\section*{Response of the plasma potential in the positive stage}

\textbf{Setting.} A Cu plasma fills a small chamber with a large target. In the positive stage of the bipolar pulse the target, of area $A_t=400$ cm$^2$, is held at $V_+=40$ V. The exposed grounded metal has area $A_w=800$ cm$^2$ and defines zero potential. The electron temperature is written as a voltage, $\theta=k_BT_e/e$, with the assumed value $\theta=2$ V. The magnetic field at the target lowers the electron current collected there by a factor $\eta$, with the assumed value $\eta=0.2$. The ions are Cu$^+$ with $M=63.546$ amu. All numbers below belong to this model.

\textbf{Question.} By how much, and in which direction, does the plasma potential $V_p$ move when one condition is changed and the others are held?
\begin{itemize}
\item[A.] $V_+$ is raised to $60$ V.
\item[B.] $\theta$ is doubled.
\item[C.] Half of the grounded metal is covered by an insulating film.
\item[D.] A stronger magnetic trap halves $\eta$.
\item[E.] Ar$^+$ process-gas ions ($M=39.948$ amu) replace Cu$^+$.
\item[F.] The plasma density is doubled.
\item[G.] $V_+$ is lowered until it equals $\theta$.
\end{itemize}

\section*{1. The balance}

Premises:
\begin{itemize}
\item The bulk plasma has density $n$ and potential $V_p$. The electrons are Maxwellian at one temperature, and their density follows the Boltzmann relation.
\item The ions are cold, singly charged, unmagnetised and collisionless. They enter each sheath at the Bohm speed $u_B=\sqrt{e\theta/M}$.
\item The surfaces emit no electrons. Target and grounded metal have equal work functions, so no contact potential enters.
\item The plasma stores no net charge, so the total current leaving it is zero.
\end{itemize}

An ion reaches $u_B$ after falling through $\theta/2$, because $Mu_B^2/2=e\theta/2$. The density at the sheath edge is therefore $n\exp(-1/2)$. Both surfaces lie below $V_p$, so both collect ions:
\begin{equation}
I_i=e\,n\,\exp(-1/2)\,\sqrt{\frac{e\theta}{M}}\,(A_t+A_w).
\label{ion}
\end{equation}
The one-way flux of a Maxwellian electron gas is $n\sqrt{e\theta/(2\pi m_e)}$. Each surface receives this flux, reduced by the Boltzmann factor of its retarding voltage:
\begin{equation}
I_e=e\,n\,\sqrt{\frac{e\theta}{2\pi m_e}}\left[\eta A_t\exp\!\left(-\frac{V_p-V_+}{\theta}\right)+A_w\exp\!\left(-\frac{V_p}{\theta}\right)\right].
\label{electron}
\end{equation}
Set $I_e=I_i$ and define $S=\sqrt{M/(2\pi m_e)}$. The solution is
\begin{equation}
V_p=\theta\left\{\frac12+\ln\!\left[S\,\frac{\eta A_t\exp(V_+/\theta)+A_w}{A_t+A_w}\right]\right\}.
\label{full}
\end{equation}
When $\eta A_t\exp(V_+/\theta)\gg A_w$, the electrons leave through the target, and the second term in the numerator drops out:
\begin{equation}
V_p-V_+=D,\qquad
D=\theta\left\{\frac12+\ln\!\left[\frac{\eta A_t}{A_t+A_w}\sqrt{\frac{M}{2\pi m_e}}\right]\right\}.
\label{result}
\end{equation}
The electron-collecting area is $\eta A_t$, while the ion-collecting area is $A_t+A_w$. The target thus enters twice.

\textbf{Condition at the target.} The presheath takes $\theta/2$ of $D$. The remaining sheath drop is positive if
\begin{equation}
\frac{\eta A_t}{A_t+A_w}\,S>1 .
\label{condition}
\end{equation}
This is a stronger demand than $D>0$.

\section*{2. Prediction by reasoning}

\textbf{A: upward, by the full step.} The target is the exit for electrons. Its retarding voltage must stay the same to pass the same electron current. The plasma therefore follows the target volt for volt.

\textbf{B: upward, by $D$.} Electron flux and Bohm flux both grow as $\sqrt{\theta}$, so their ratio is unchanged. The Boltzmann factor must then be unchanged too, and the retarding voltage doubles with $\theta$.

\textbf{C: upward, by less than $\theta\ln2$.} Once charged, the film draws no net current. Its ion and electron currents cancel, and its area leaves the balance. Fewer ions now have to be matched by electrons at the target, so the target must repel electrons more strongly. The target's own ion current remains. With $A_w=2A_t$, the ion-collecting area in the balance falls from $3A_t$ to $2A_t$, which gives a shift of $\theta\ln(3/2)$.

\textbf{D: downward, by $\theta\ln2$.} The ion loss is unchanged, but the electron exit is half as wide. The Boltzmann factor must double, so the barrier falls by $\theta\ln2$.

\textbf{E: downward, by a fraction of $\theta$.} Lighter ions leave faster. More electrons must follow them, so the barrier falls. The speed varies as $M^{-1/2}$, which puts a factor $\frac12$ in front of the logarithm of the mass ratio.

\textbf{F: no shift.} Both currents are proportional to $n$.

\textbf{G: downward, by less than the step in $V_+$.} At low $V_+$ the grounded metal also accepts electrons. The target then loses its control over $V_p$, and the volt-for-volt rule of case A no longer applies.

\section*{3. Small changes}

Differentiation of \eqref{result} at fixed $A_t$ collects cases A to E in one line:
\begin{equation}
dV_p=dV_++D\,\frac{d\theta}{\theta}+\theta\,\frac{d\eta}{\eta}+\frac{\theta}{2}\,\frac{dM}{M}-\theta\,\frac{A_w}{A_t+A_w}\,\frac{dA_w}{A_w}.
\label{small}
\end{equation}
A relative change of $\eta$ acts with the full weight $\theta$. The same relative change of $A_w$ acts with the weight $\theta A_w/(A_t+A_w)$. A larger target lowers this weight, because a larger part of the ion loss then occurs at the target itself.

\section*{4. Calculation}

\textbf{Reference state.} Equation \eqref{result} gives $D=5.41$ V and $V_p=45.41$ V.

\textbf{Finite changes.} For the finite steps in B to E, differences of \eqref{result} are taken:
\begin{align}
\Delta_B&=D, &
\Delta_C&=\theta\ln\frac{A_t+A_w}{A_t+A_w/2},\\
\Delta_D&=-\theta\ln2, &
\Delta_E&=\frac{\theta}{2}\ln\frac{M_{\mathrm{Ar}}}{M_{\mathrm{Cu}}}.
\end{align}
Case G requires \eqref{full}, since its exponential is no longer large.

\begin{center}
\begin{tabular}{llrr}
Case & Change & $\Delta V_p$ (V) & New $V_p$ (V)\\
\hline
A & $V_+$ raised & $+20.00$ & $65.41$\\
B & $\theta$ doubled & $+5.41$ & $50.81$\\
C & half of ground insulated & $+0.81$ & $46.22$\\
D & $\eta$ halved & $-1.39$ & $44.02$\\
E & Ar$^+$ for Cu$^+$ & $-0.46$ & $44.94$\\
F & $n$ doubled & $0$ & $45.41$\\
G & $V_+$ lowered to $\theta$ & $-34.91$ & $10.49$
\end{tabular}
\end{center}

The signs agree with the reasoning. Among the changes that leave $V_+$ alone, the doubling of $\theta$ has the largest effect: it multiplies the whole of $D$, while C, D and E alter the argument of the logarithm.

\textbf{Check of the neglected term.} Electron loss to ground adds $\theta\ln[1+(A_w/\eta A_t)\exp(-V_+/\theta)]$ to \eqref{result}. Among cases A to F this is largest in the hot case B, where it equals $1.8$ mV.

\textbf{Check of the target sheath.} The left side of \eqref{condition} is $9.05$ in the reference state and $4.53$ in case D. Condition \eqref{condition} sets a lower limit to the collection factor:
\begin{equation}
\eta_{\min}=\frac{1}{S}\left(1+\frac{A_w}{A_t}\right)=0.0221.
\end{equation}
At this value $D=\theta/2$, and the sheath drop at the target is zero. For a smaller $\eta$ the balance derived here does not apply.

\section*{5. Why case G is different}

Differentiate \eqref{full} with respect to $V_+$:
\begin{equation}
\frac{dV_p}{dV_+}=\frac{\eta A_t\exp(V_+/\theta)}{\eta A_t\exp(V_+/\theta)+A_w}.
\label{slope}
\end{equation}
By \eqref{electron}, the right side is the share of the electron current that leaves through the target. The plasma follows the target to the extent that the target carries the electron loss.

At $V_+=\theta$ this share is $0.214$. The remaining electrons go to ground. Equation \eqref{result}, used there against its condition, would give $V_p=7.41$ V, while the full balance gives $10.5$ V. The difference has a definite sign: the extra exit at ground adds to the electron loss, so $V_p$ must be higher to hold the total electron loss equal to the ion loss.

The two exits carry equal electron currents at
\begin{equation}
V_+^{*}=\theta\ln\frac{A_w}{\eta A_t}=4.61\ \mathrm{V}.
\end{equation}
There the slope is $\frac12$. Well above $V_+^{*}$, measured in units of $\theta$, case A holds. Well below it, a change of $V_+$ hardly moves $V_p$.

The full balance \eqref{full} is compared here with its two limits, in which electrons leave only through the target, as in \eqref{result}, or only through the grounded metal. The plasma potential is plotted against $V_+$ for Cu$^+$ ions at fixed $\theta=2$ V, $\eta=0.2$, $A_t=400$ cm$^2$ and $A_w=800$ cm$^2$. The limits cross at $V_+^{*}$, where the full curve lies above both by $\theta\ln2=1.39$ V; it approaches the flat limit to the left and the volt-for-volt line to the right.

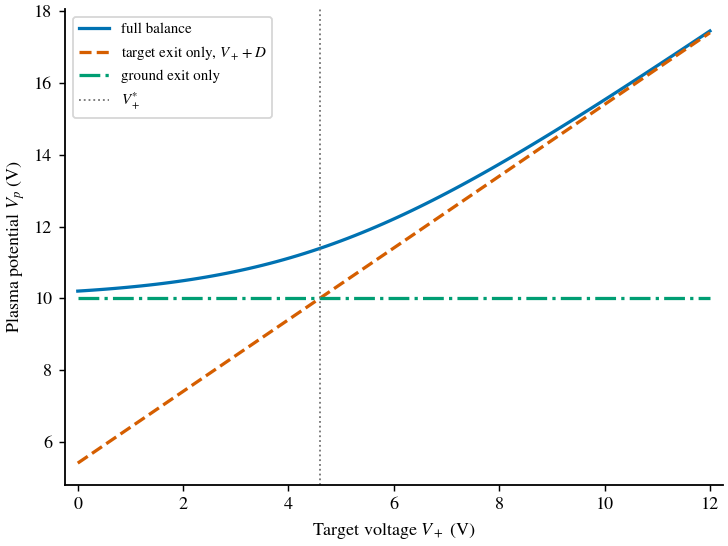

\section*{6. Two changes together}

Let B and C occur at once. The logarithm grows by $\ln(3/2)$, and the prefactor is now $2\theta$:
\begin{equation}
\Delta_{BC}=D+2\theta\ln\frac32=7.03\ \mathrm{V}.
\end{equation}
The sum of the separate shifts is $6.22$ V. The joint shift is larger by $\theta\ln(3/2)$, because the hotter electrons need a larger voltage for the same change of the Boltzmann factor.

C and D occurring together behave differently. Both alter the argument of the logarithm at fixed $\theta$, so their shifts add: $\Delta_{CD}=\theta\ln(3/4)=-0.575$ V.

\section*{7. Consequence for the ions}

An ion that starts at rest in the bulk reaches grounded metal with energy $eV_p$ and the target with energy $e(V_p-V_+)$.
\begin{itemize}
\item In case A the energy at ground rises by the full step, and the energy at the target is unchanged.
\item In cases B to E both energies change by the same amount, $e\,\Delta V_p$.
\end{itemize}
The target voltage thus sets the ion energy at ground separately from that at the target, as long as the electrons leave through the target.